# Gap modes of two parallel metal wires, derived twice

## The problem and the result

Two identical, parallel metal wires of circular cross-section, radius $R$ and surface-to-surface gap $g>0$, lie in a dielectric of permittivity $\varepsilon_m>0$. The metal has a local relative permittivity $\varepsilon$. Fields are uniform along the wires and quasi-static, so $\mathbf E=-\nabla\phi$ with $\nabla\cdot(\varepsilon\nabla\phi)=0$ in the cross-section.

A mode is a non-constant, bounded potential that satisfies these equations without external sources. Modes exist for the values

$$\varepsilon_n^{\rm b}=-\varepsilon_m\coth(n\xi_0),\qquad \varepsilon_n^{\rm a}=-\varepsilon_m\tanh(n\xi_0),\qquad \cosh\xi_0=1+\frac{g}{2R},$$

with $n=1,2,3,\dots$ The label b (bonding) denotes a potential that is odd under reflection in the midplane between the wires, so that mirror-image surface points carry opposite charges. The label a (antibonding) denotes an even potential.

Place the wire centres at $x=\pm d$ on the $x$ axis, with $d=R+g/2$, and write $z=x+iy$. Then $d=R\cosh\xi_0$. Define $a=\sqrt{d^2-R^2}=R\sinh\xi_0$. The structure is mirror symmetric, so the even and odd parts of any mode solve the same equations separately, and each mode can be taken with definite parity.

## Derivation 1: map the wires to a slab

**Step 1: the map.** Introduce

$$\xi+i\eta=\ln\frac{z+a}{z-a}.$$

A line of constant $\xi>0$ is the set $|z+a|=e^{\xi}|z-a|$. Squaring and completing the square gives a circle with centre $a\coth\xi$ and radius $a/\sinh\xi$. At $\xi=\xi_0$ these are $d$ and $R$, which is the right wire's surface. The left surface is $\xi=-\xi_0$.

The dielectric therefore becomes the slab $|\xi|<\xi_0$, and the metal fills both sides. The angle $\eta$ has period $2\pi$. Infinity in the $z$ plane becomes the point $\xi=\eta=0$, where a bounded harmonic potential is regular.

**Step 2: the equations in the new plane.** A conformal map preserves Laplace's equation. It stretches lengths equally on both sides of an interface, so continuity of $\phi$ and of $\varepsilon\,\partial\phi/\partial\xi$ carries over unchanged.

**Step 3: separate variables.** Expand $\phi$ in a Fourier series in $\eta$. For $n=0$, boundedness makes the potential constant in each wire. No flux then enters the slab, and the potential is constant everywhere. For $n\ge1$ each term contains $\cos n\eta$ or $\sin n\eta$, and boundedness selects the decaying exponential in the metal.

For odd parity, the factors multiplying the angular function are

$$\sinh(n\xi)\ \text{ for } |\xi|<\xi_0,\qquad \sinh(n\xi_0)\,e^{-n(\xi-\xi_0)}\ \text{ for } \xi>\xi_0.$$

The potential is continuous. Continuity of the normal displacement at $\xi_0$ requires

$$\varepsilon_m n\cosh(n\xi_0)=-\varepsilon n\sinh(n\xi_0),$$

which gives $\varepsilon=-\varepsilon_m\coth(n\xi_0)$. For even parity, $\sinh$ and $\cosh$ exchange places, which gives $\varepsilon=-\varepsilon_m\tanh(n\xi_0)$. The choice between $\cos n\eta$ and $\sin n\eta$ makes each value twofold degenerate.

## Derivation 2: let the wires image each other

This route stays in the original plane and takes $\varepsilon$ to be real.

**Step 1: one wire.** Let a potential $r^m\cos m\theta$ or $r^m\sin m\theta$, with $m\ge1$, act on one wire, where $r$ is measured from its centre. Matching at $r=R$ gives an outside response of $-\kappa R^{2m}r^{-m}$ times the same angular function, with

$$\kappa=\frac{\varepsilon-\varepsilon_m}{\varepsilon+\varepsilon_m}.$$

Summed over $m$, an incident potential $w$ produces the response

$$u(P)=-\kappa\,[\,w(P^*)-w(C)\,],$$

where $C$ is the wire's centre and $P^*$ is the inverse point of $P$ in the wire's circle. At $\varepsilon=-\varepsilon_m$, matching forces the incident amplitudes with $m\ge1$ to vanish. Neither wire then sends a varying potential to the other, so no mode exists there.

**Step 2: two wires.** The flux of $\varepsilon\nabla\phi$ through each wire surface is zero, because the interior contains no source. Up to a constant, the outside potential is therefore $u(x,y)+\sigma u(-x,y)$. Here $u$ is harmonic outside the right wire and vanishes at infinity, and $\sigma=+1$ or $-1$ is the parity.

The potential incident on the right wire is $\sigma u(-x,y)$. Inversion followed by reflection sends $z$ to

$$S(z)=-d-\frac{R^2}{z-d}.$$

Write $u=\operatorname{Re}f$, with $f$ analytic outside the right wire and $f(\infty)=0$. Since $S(\infty)=-d$, self-consistency becomes

$$f(z)=-\kappa\sigma\,[\,f(S(z))-f(-d)\,].$$

The real parts agree by Step 1. The imaginary parts could differ by a constant, which is zero because both sides vanish at infinity.

**Step 3: expand at the fixed point.** The equation $S(z)=z$ gives $z^2=d^2-R^2$, so $z=\pm a$. The point $-a$ lies inside the left wire, where $f$ is analytic. The slope of $S$ there is

$$\lambda=S'(-a)=\frac{R^2}{(d+a)^2}=e^{-2\xi_0}.$$

Let the first non-constant term of $f$ at $-a$ be $c(z+a)^n$, with $n\ge1$. In $f(S(z))$ the corresponding term is $c\lambda^n(z+a)^n$. Comparing the two sides gives

$$1=-\kappa\sigma\lambda^n,\qquad \kappa=-\sigma e^{2n\xi_0}.$$

**Step 4: every $n$ occurs.** The ratio $(z+a)/(z-a)$ is multiplied by $\lambda$ when $z$ is replaced by $S(z)$. Hence

$$f_n(z)=\left(\frac{z+a}{z-a}\right)^n-1$$

solves the self-consistency equation. Its pole $z=a$ lies inside the right wire, as required. The function $if_n$ is the degenerate partner.

**Step 5: return to the permittivity.** Inverting the definition of $\kappa$ gives $\varepsilon=\varepsilon_m(1+\kappa)/(1-\kappa)$. For $\sigma=-1$,

$$\varepsilon=\varepsilon_m\frac{1+e^{2n\xi_0}}{1-e^{2n\xi_0}}=-\varepsilon_m\coth(n\xi_0),$$

and $\sigma=+1$ gives $\varepsilon=-\varepsilon_m\tanh(n\xi_0)$. Both results agree with the first derivation.

## Worked example: a model wire pair

Take $R=$ 10 nm and $g=$ 1 nm. The model dielectric has an assumed $\varepsilon_m=$ 2. The model metal follows the lossless Drude form

$$\varepsilon(\omega)=\varepsilon_\infty-\frac{\omega_p^2}{\omega^2},$$

with assumed $\varepsilon_\infty=$ 4 and $\hbar\omega_p=$ 9 eV. Setting $\varepsilon(\omega)$ equal to a mode value $\varepsilon_n$ gives

$$\hbar\omega_n=\frac{\hbar\omega_p}{\sqrt{\varepsilon_\infty-\varepsilon_n}}.$$

The geometry gives $\xi_0=$ 0.3149, and the modes of this model are:

| $n$ | $\varepsilon_n^{\rm b}$ | bonding energy (eV) | $\varepsilon_n^{\rm a}$ | antibonding energy (eV) |
|---|---|---|---|---|
| 1 | −6.56 | 2.77 | −0.610 | 4.19 |
| 2 | −3.58 | 3.27 | −1.12 | 3.98 |
| 3 | −2.71 | 3.47 | −1.47 | 3.85 |

As $n$ grows, both $\coth(n\xi_0)$ and $\tanh(n\xi_0)$ tend to 1. The two series therefore approach $\varepsilon=-\varepsilon_m$ from opposite sides, at an energy of 3.67 eV.

## Closing the gap

The identity $\cosh\xi_0-1=2\sinh^2(\xi_0/2)$ turns the geometry relation into

$$\xi_0=2\,\operatorname{arsinh}\!\left(\frac12\sqrt{\frac gR}\right)\;\to\;\sqrt{\frac gR}\qquad (g/R\to0).$$

For fixed $n$, the leading behaviour of the bonding modes is then

$$\varepsilon_n^{\rm b}\simeq-\frac{\varepsilon_m}{n}\sqrt{\frac Rg},\qquad \hbar\omega_n^{\rm b}\simeq\hbar\omega_p\sqrt{\frac{n}{\varepsilon_m}}\left(\frac gR\right)^{1/4}.$$

The permittivity falls below every bound, and the Drude mode energy tends to zero.

All three bonding energies fall as the gap narrows. The curves show the modes $n=1,2,3$ of the model wire pair against $g$, with $R=$ 10 nm, $\varepsilon_m=$ 2, $\varepsilon_\infty=$ 4 and $\hbar\omega_p=$ 9 eV held fixed. The antibonding energies rise instead, and at wide gaps both series approach the energy 3.67 eV, where $\varepsilon=-\varepsilon_m$.

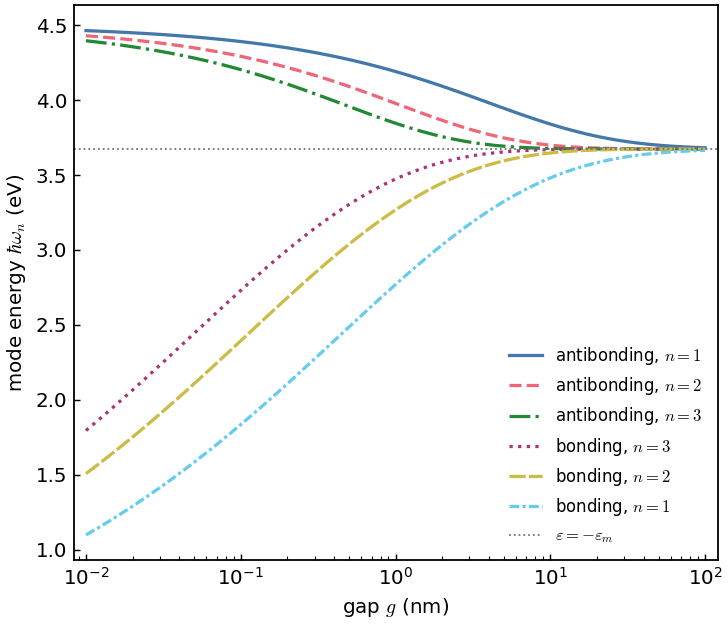

The modes also crowd together. Choose $1<p<q$. A bonding mode lies in $-q\varepsilon_m<\varepsilon<-p\varepsilon_m$ when

$$\operatorname{arcoth}q<n\xi_0<\operatorname{arcoth}p.$$

The number of such integers is at least $(\operatorname{arcoth}p-\operatorname{arcoth}q)/\xi_0-1$, which grows without bound as $\xi_0\to0$. The spectrum is discrete for each $g>0$, and in the contact limit the bonding modes fill $(-\infty,-\varepsilon_m)$ densely. This is the sense in which they merge into a continuum.

The table follows the same model as $g/R$ shrinks. Its last column counts the bonding modes with $\varepsilon<-2\varepsilon_m$.

| $g/R$ | $\xi_0$ | $\sqrt{g/R}$ | $\varepsilon_1^{\rm b}$ | lowest bonding energy (eV) | modes counted |
|---|---|---|---|---|---|
| 0.100 | 0.3149 | 0.3162 | −6.56 | 2.77 | 1 |
| 0.01 | 0.09996 | 0.1000 | −20.1 | 1.83 | 5 |
| 0.001 | 0.03162 | 0.03162 | −63.3 | 1.10 | 17 |

## What each route assumes

**Both routes** assume quasi-static fields uniform along the wires, a local and isotropic permittivity in each region, sharp circular surfaces, equal radii and $g>0$. The Drude form enters when permittivities are converted to energies.

**The slab route** assumes that one conformal map straightens both surfaces, and that the potential can be expanded in a Fourier series in $\eta$. It does not presuppose a real $\varepsilon$: the matching conditions yield real values because $\varepsilon_m$ and $\xi_0$ are real.

**The image route** assumes a real $\varepsilon$, the inversion law for a single circular wire and zero net flux from each wire. It uses mirror symmetry to reduce two coupled responses to one equation. The mode condition then follows from the slope of $S$ at its fixed point, without solving a boundary-value problem for the pair.